\section*{Truncation error of an artificial boundary in a neutral region}

\textbf{Problem.} A uniformly doped n-type neutral region extends from the edge of a depletion layer at $x=0$ to infinity. A simulation keeps the part $0\le x\le W$ and imposes a boundary condition at the cut $x=W$. Find the factor by which the cut multiplies the minority saturation current, for an ideal contact and for a reflecting cut. Bound the error, find the condition that removes it, and separate it from the error of a mesh. Evaluate the results for a silicon substrate with a diffusion length of 100 $\mu$m cut at 200 $\mu$m.

\subsection*{1. Premises and conventions}

The coordinate $x$ points from the depletion edge into the neutral region. Current densities and the electric field $E$ are positive along $+x$, and $q>0$ is the elementary charge. A prime marks an excess density; derivatives are written out.

\begin{itemize}
\item[(P1)] Transport is one-dimensional and steady, at uniform temperature $T$, and obeys the drift-diffusion equations with constant mobilities $\mu_n,\mu_p$ and diffusion coefficients $D_n,D_p$.
\item[(P2)] The equilibrium densities $n_0,p_0$ are uniform and the region is neutral, so that $n-n_0=p-p_0=p'$.
\item[(P3)] The net recombination rate is $p'/\tau$ with a constant lifetime $\tau$, and there is no external generation.
\item[(P4)] The material is extrinsic and the injection is low: the equations are taken in the limit $p/n\to0$ at fixed hole density and fixed total current density.
\item[(P5)] At the depletion edge the junction law holds,
\begin{equation}
p'(0)=P=p_0\left(e^{qV/k_BT}-1\right),
\label{eq:junction}
\end{equation}
where $V\neq0$ is the voltage across the depletion layer, positive in forward bias. The cut and uncut regions are compared at the same $V$.
\item[(P6)] In the uncut region $p'$ stays bounded as $x\to\infty$.
\end{itemize}

\subsection*{2. The equation for the minority carriers}

By (P2) the electron and hole densities have the same gradient, $dp'/dx$. The current densities of (P1) are therefore
\begin{equation}
J_p=q\mu_p pE-qD_p\frac{dp'}{dx},\qquad
J_n=q\mu_n nE+qD_n\frac{dp'}{dx}.
\label{eq:dd}
\end{equation}
Add them to form the total current density $J=J_n+J_p$, and solve for the field:
\begin{equation}
qE=\frac{J-q(D_n-D_p)\,dp'/dx}{\mu_n n+\mu_p p}.
\end{equation}
Inserting this in the first of equations \eqref{eq:dd} gives
\begin{equation}
J_p=\theta J-q\left[(1-\theta)D_p+\theta D_n\right]\frac{dp'}{dx},\qquad
\theta=\frac{\mu_p p}{\mu_n n+\mu_p p}.
\end{equation}
Since $0<\theta<(\mu_p/\mu_n)(p/n)$, the limit (P4) sends $\theta$ to zero. Writing $D=D_p$, the hole current becomes a diffusion current:
\begin{equation}
J_p=-qD\frac{dp'}{dx}.
\label{eq:fick}
\end{equation}
In the steady state the hole current decreases along $x$ by the amount that recombines. With (P3) this reads $dJ_p/dx=-qp'/\tau$, and substitution of \eqref{eq:fick} yields
\begin{equation}
\frac{d^2p'}{dx^2}=\frac{p'}{L^2},\qquad L=\sqrt{D\tau},
\label{eq:diffusion}
\end{equation}
which defines the diffusion length $L$.

Introduce the scaled position $\xi=x/L$, the scaled width $w=W/L>0$ and the scaled density $u=p'/P$. Equations \eqref{eq:junction}, \eqref{eq:fick} and \eqref{eq:diffusion} become
\begin{equation}
\frac{d^2u}{d\xi^2}=u,\qquad u(0)=1,\qquad
J_p=-\frac{qDP}{L}\frac{du}{d\xi}.
\label{eq:scaled}
\end{equation}
The functions $e^{-\xi}$ and $e^{\xi}$ solve this linear second-order equation and are independent, since their Wronskian equals 2. Every solution thus has the form
\begin{equation}
u=Ae^{-\xi}+Be^{\xi},\qquad A+B=1,
\label{eq:general}
\end{equation}
where the constraint is the condition at the junction. One more condition is needed to fix the two constants, and the cut and uncut problems differ in this condition.

\subsection*{3. The uncut region and the definition of the error}

In the uncut region (P6) excludes the growing exponential. Hence $B=0$, $A=1$ and $u_\infty=e^{-\xi}$. By \eqref{eq:scaled} and \eqref{eq:junction}, the hole current entering the region is
\begin{equation}
J_p(0)=J_\infty\left(e^{qV/k_BT}-1\right),\qquad
J_\infty=\frac{qDp_0}{L}.
\label{eq:reference}
\end{equation}
The prefactor $J_\infty$ is the minority saturation current density, and it is the reference for the error.

Let the condition at the cut be linear and homogeneous in $p'$, with coefficients independent of $V$. The amplitude $P$ then cancels from it, so that $u(\xi)$ does not depend on $V$ at a given $w$. The current keeps the voltage dependence of \eqref{eq:reference}, with another prefactor $J_W$. Define the current factor $F$ and the signed relative truncation error $\delta$ by
\begin{equation}
F=\frac{J_W}{J_\infty}=-\left.\frac{du}{d\xi}\right|_{\xi=0}=A-B,\qquad
\delta=F-1.
\label{eq:defF}
\end{equation}
A positive $\delta$ means that the cut overestimates the saturation current.

\subsection*{4. Solution for a general cut}

Let holes leave through the cut with a constant velocity $S\ge0$, so that $J_p(W)=qS\,p'(W)$. The electrons carry the remainder $J-J_p(W)$ of the current through the cut. By \eqref{eq:fick} the condition is of Robin type:
\begin{equation}
-\left.\frac{du}{d\xi}\right|_{\xi=w}=s\,u(w),\qquad s=\frac{SL}{D}.
\label{eq:robin}
\end{equation}
A reflecting cut passes no holes and has $s=0$. An ideal contact holds the densities at equilibrium, $u(w)=0$, which is the limit $s\to\infty$ of \eqref{eq:robin} after division by $s$.

Insert \eqref{eq:general} in \eqref{eq:robin}:
\begin{equation}
Ae^{-w}-Be^{w}=s\left(Ae^{-w}+Be^{w}\right).
\end{equation}
Collecting the terms in $A$ and in $B$ gives $(1-s)Ae^{-w}=(1+s)Be^{w}$, that is,
\begin{equation}
B=r\eta A,\qquad r=\frac{1-s}{1+s},\qquad \eta=e^{-2w}.
\label{eq:r}
\end{equation}
The reflection coefficient $r$ is the ratio of the growing term to the decaying term at the cut. As $s$ rises from zero to infinity, $r$ falls from $1$ to $-1$. On going back from the cut to the junction, the growing term shrinks by $e^{-w}$ and the decaying term rises by $e^{w}$. Their ratio at the junction is therefore $re^{-2w}$, which accounts for the factor 2 in the exponent.

The constraint $A+B=1$ now reads $A(1+r\eta)=1$. Because $|r|\le1$ and $0<\eta<1$, the bracket is positive. The cut problem therefore has one solution and no other:
\begin{equation}
u(\xi)=\frac{e^{-\xi}+r\eta\,e^{\xi}}{1+r\eta}.
\label{eq:profile}
\end{equation}
From \eqref{eq:defF}, the current factor and the error are
\begin{equation}
F=\frac{1-r\eta}{1+r\eta},\qquad
\delta=-\frac{2r\eta}{1+r\eta}.
\label{eq:F}
\end{equation}

\subsection*{5. Ideal contact and reflecting cut}

For the ideal contact (subscript c) put $r=-1$ in \eqref{eq:profile} and \eqref{eq:F}, and multiply numerators and denominators by $e^{w}$:
\begin{equation}
u_{\mathrm c}=\frac{\sinh(w-\xi)}{\sinh w},\qquad
F_{\mathrm c}=\frac{e^{w}+e^{-w}}{e^{w}-e^{-w}}=\coth\frac{W}{L}.
\label{eq:contact}
\end{equation}
For the reflecting cut (subscript r) put $r=1$ and proceed in the same way:
\begin{equation}
u_{\mathrm r}=\frac{\cosh(w-\xi)}{\cosh w},\qquad
F_{\mathrm r}=\frac{e^{w}-e^{-w}}{e^{w}+e^{-w}}=\tanh\frac{W}{L}.
\label{eq:reflect}
\end{equation}
Both profiles equal 1 at the junction. At the cut the first vanishes and the second has zero slope, as required. The errors follow from \eqref{eq:F}:
\begin{equation}
\delta_{\mathrm c}=+\frac{2\eta}{1-\eta},\qquad
\delta_{\mathrm r}=-\frac{2\eta}{1+\eta}.
\label{eq:errors}
\end{equation}
They have opposite signs. The contact overestimates the saturation current, and the reflecting cut underestimates it.

\subsection*{6. Size of the error}

Rearranging \eqref{eq:errors} gives
\begin{equation}
2\eta=(1-\eta)\,\delta_{\mathrm c}=(1+\eta)\,|\delta_{\mathrm r}|,\qquad
|\delta_{\mathrm r}|<2e^{-2W/L}<\delta_{\mathrm c}.
\label{eq:estimate}
\end{equation}
The estimate $2\eta$ thus lies between the two magnitudes and misses each of them by the fraction $\eta$. Since $\eta\to0$ as $W/L\to\infty$, the asymptotic errors are
\begin{equation}
\delta_{\mathrm c}\sim+2e^{-2W/L},\qquad
\delta_{\mathrm r}\sim-2e^{-2W/L}.
\label{eq:asymptotic}
\end{equation}

These two cuts are the extreme cases of \eqref{eq:robin}. Indeed, differentiation of \eqref{eq:F} gives $dF/dr=-2\eta/(1+r\eta)^2<0$, so $F$ is monotonic on $-1\le r\le1$ and
\begin{equation}
\tanh w\le F\le\coth w\qquad\text{for every }S\ge0.
\end{equation}
Moreover $F_{\mathrm c}F_{\mathrm r}=1$. The saturation current densities $J_{\mathrm c}$ and $J_{\mathrm r}$ of two calculations with the same width therefore enclose the uncut value, and their geometric mean recovers it:
\begin{equation}
J_{\mathrm r}<J_\infty<J_{\mathrm c},\qquad
J_\infty=\sqrt{J_{\mathrm c}J_{\mathrm r}}.
\label{eq:mean}
\end{equation}

Now require $|\delta|\le\varepsilon$ for a tolerance $0<\varepsilon<1$. By \eqref{eq:errors} this means $\eta\le\varepsilon/(2+\varepsilon)$ for the contact and $\eta\le\varepsilon/(2-\varepsilon)$ for the reflecting cut. Taking logarithms gives the least admissible widths:
\begin{equation}
W_{\mathrm c}=\frac{L}{2}\ln\left(\frac{2}{\varepsilon}+1\right),\qquad
W_{\mathrm r}=\frac{L}{2}\ln\left(\frac{2}{\varepsilon}-1\right).
\label{eq:widths}
\end{equation}

\subsection*{7. The condition that removes the error}

At finite $W$ we have $\eta>0$, so the error in \eqref{eq:F} vanishes for $r=0$ and for no other value of $r$. By \eqref{eq:r} and \eqref{eq:robin} this means $s=1$, or $S=D/L$. In the original variables the condition is
\begin{equation}
\frac{dp'}{dx}=-\frac{p'}{L}\qquad\text{at }x=W.
\label{eq:transparent}
\end{equation}
With $r=0$, equation \eqref{eq:profile} reduces to $u=e^{-\xi}$. The cut solution then coincides with the uncut one at every retained point, whatever the width. We call \eqref{eq:transparent} the transparent condition.

The same condition follows from the discarded region. There the bounded solution of \eqref{eq:diffusion} is $p'(W)\,e^{-(x-W)/L}$. Its current vanishes at infinity, so all the holes that cross the cut recombine beyond it:
\begin{equation}
J_p(W)=\frac{q}{\tau}\int_W^\infty p'(W)\,e^{-(x-W)/L}\,dx
=\frac{qL}{\tau}\,p'(W)=q\frac{D}{L}\,p'(W).
\label{eq:tail}
\end{equation}
The last step uses $L^2=D\tau$. The discarded region therefore draws the same current as a boundary with $S=D/L$.

Suppose that \eqref{eq:transparent} is imposed with a length $L_*>0$ in place of $L$. Then $s=L/L_*$. Using $1+r\eta\ge1-\eta$ in \eqref{eq:F}, we find
\begin{equation}
r=\frac{L_*-L}{L_*+L},\qquad |\delta|\le|r|\,\delta_{\mathrm c}.
\label{eq:mismatch}
\end{equation}
A mismatched length thus leaves at most the fraction $|r|$ of the error of the ideal contact.

\subsection*{8. Error of the density and of the stored charge}

The difference $u-u_\infty$ solves the differential equation in \eqref{eq:scaled}. It vanishes at $\xi=0$, and by \eqref{eq:defF} its slope there is $-F+1=-\delta$. These initial values determine it:
\begin{equation}
u(\xi)-u_\infty(\xi)=-\delta\,\sinh\xi.
\end{equation}
Its magnitude is greatest at the cut, where it equals $e^{-w}$ for the contact and $e^{-w}\tanh w$ for the reflecting cut. Measured against the injected density $P$, the largest density error therefore decays as $e^{-W/L}$, while the current error decays as $e^{-2W/L}$.

The excess hole charge per unit area is $Q=q\int_0^W p'\,dx$ in the cut region and $Q_\infty=qPL$ in the uncut one. Integration of \eqref{eq:profile} gives
\begin{equation}
\frac{Q}{Q_\infty}=\frac{(1-e^{-w})+r\eta\,(e^{w}-1)}{1+r\eta}
=\frac{(1-e^{-w})(1+re^{-w})}{1+r\eta}.
\label{eq:charge}
\end{equation}
This is $\tanh(w/2)$ for the contact, $\tanh w$ for the reflecting cut and $1-e^{-w}$ for the transparent condition. In the last case the missing part is the charge beyond the cut, which is $qL\,p'(W)$ by the integral in \eqref{eq:tail}. Adding it restores $Q_\infty$.

\subsection*{9. Separation from the error of the mesh}

Divide the retained region into $N$ equal intervals of scaled length $h=w/N$, with nodal values $u_j$ for $j=0,\dots,N$ and $u_0=1$. Take $(u_j-u_{j+1})/h$ as the scaled current between two nodes, and the nodal value times the cell length as the recombination in the cell around a node. The balance for an interior cell is
\begin{equation}
u_{j-1}-2u_j+u_{j+1}=h^2u_j.
\label{eq:box}
\end{equation}
The half cell at the junction defines the discrete current factor $F_h$, and the half cell at the cut carries the boundary condition:
\begin{equation}
F_h=\frac{u_0-u_1}{h}+\frac{h}{2}u_0,\qquad
\frac{u_{N-1}-u_N}{h}-\frac{h}{2}u_N=s\,u_N.
\label{eq:ends}
\end{equation}
The sequences $e^{\mp\kappa j}$ solve \eqref{eq:box} if $\cosh\kappa=1+h^2/2$, that is, $\kappa=2\,\mathrm{arsinh}(h/2)$. For these sequences the two difference expressions in \eqref{eq:ends} equal $\pm g\,u_0$ and $\pm g\,u_N$, where
\begin{equation}
g=\frac{\sinh\kappa}{h}=\sqrt{1+\frac{h^2}{4}}.
\label{eq:g}
\end{equation}
Set $u_j=Ae^{-\kappa j}+Be^{\kappa j}$ with $A+B=1$. Then $F_h=g(A-B)$, and the condition at the cut becomes
\begin{equation}
g\left(Ae^{-\kappa N}-Be^{\kappa N}\right)=s\left(Ae^{-\kappa N}+Be^{\kappa N}\right).
\end{equation}
This is the equation solved in Section 4, with $s/g$ in place of $s$ and $\kappa N$ in place of $w$. Hence
\begin{equation}
F_h=g\,\frac{1-r_he^{-2\kappa N}}{1+r_he^{-2\kappa N}},\qquad
r_h=\frac{g-s}{g+s}.
\label{eq:Fh}
\end{equation}
Letting $N\to\infty$ at fixed $h$ gives $F_h\to g$, so $g-1$ is the mesh error of the uncut problem. The choice $s=g$ gives $r_h=0$ and reproduces this value at any $N$. Letting $h\to0$ at fixed $w$ gives $g\to1$ and $\kappa N\to w$, so $F_h\to F$. Refining the mesh therefore leaves the truncation error $\delta$ in place.

\subsection*{10. Result}

Under (P1)--(P6), a cut at $W$ multiplies the minority saturation current by $\coth(W/L)$ for an ideal contact and by $\tanh(W/L)$ for a reflecting cut. For large $W/L$ the relative errors approach $+2e^{-2W/L}$ and $-2e^{-2W/L}$, respectively. The condition $dp'/dx=-p'/L$ at the cut removes the error for every $W>0$.

\subsection*{11. Numerical illustration}

Model the silicon substrate as an n-type region obeying (P1)--(P6), with the given $L=100\,\mu$m and $W=200\,\mu$m. Then $w=2.0$ and $\eta=0.0183$, and the estimate \eqref{eq:asymptotic} of the magnitude of the error is $2\eta=3.66$\,\%.

The table evaluates \eqref{eq:F}, \eqref{eq:profile}, \eqref{eq:charge} and \eqref{eq:Fh}. The mismatched condition uses $L_*=110\,\mu$m. The mesh has $N=10$ intervals of 20 $\mu$m each.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Condition & $r$ & $F$ & $\delta$ (\%) & $u(w)$ & $Q/Q_\infty$ & $F_h$\\
\hline
Ideal contact & $-1$ & $1.0373$ & $+3.73$ & $0$ & $0.762$ & $1.0427$\\
Reflecting & $1$ & $0.9640$ & $-3.60$ & $0.266$ & $0.964$ & $0.9686$\\
Transparent & $0$ & $1$ & $0$ & $0.135$ & $0.865$ & $1.0049$\\
Mismatched & $0.0476$ & $0.9983$ & $-0.174$ & $0.142$ & $0.869$ & $1.0031$\\
\hline
\end{tabular}
\end{center}

The estimate lies between the magnitudes of the first two errors, as \eqref{eq:estimate} requires. The mesh error from \eqref{eq:g} is $g-1=0.499$\,\%, smaller than either of them.

For a tolerance $\varepsilon=0.01$, equation \eqref{eq:widths} requires a width of 265.2 $\mu$m with the contact and 264.7 $\mu$m with the reflecting cut. At the given width both of these conditions miss the tolerance, while the mismatched condition meets it.

The errors of the contact and of the reflecting cut close in on the estimate $2e^{-2w}$ from above and from below as the region widens, as the figure shows with $|\delta|$ from \eqref{eq:F} on a logarithmic axis against $w=W/L$. Both therefore reach the tolerance of 1\,\% at nearly the same width, beyond the given $w=2.0$. The error of the mismatched condition, with $L_*/L=1.1$ held fixed, decays at the same rate at large $w$ but is smaller there by the factor $|r|=0.0476$.

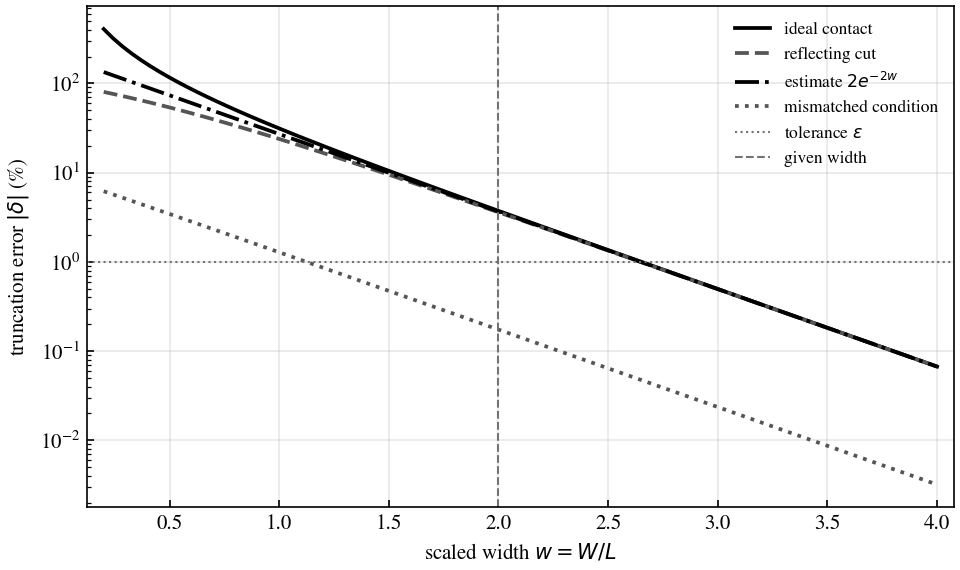

For absolute values take the assumed model parameters $D=10$ cm$^2$/s and $p_0=10000$ cm$^{-3}$. The model then has the lifetime $\tau=L^2/D=10\,\mu$s and, by \eqref{eq:reference}, the saturation current density $J_\infty=1.602$ pA/cm$^2$. The ideal contact gives $J_{\mathrm c}=1.662$ pA/cm$^2$ and the reflecting cut gives $J_{\mathrm r}=1.545$ pA/cm$^2$; their geometric mean is $J_\infty$, in agreement with \eqref{eq:mean}. The transparent condition amounts to the boundary velocity $S=D/L=10$ m/s, and with it the region cut at 200 $\mu$m carries the uncut saturation current density of 1.602 pA/cm$^2$.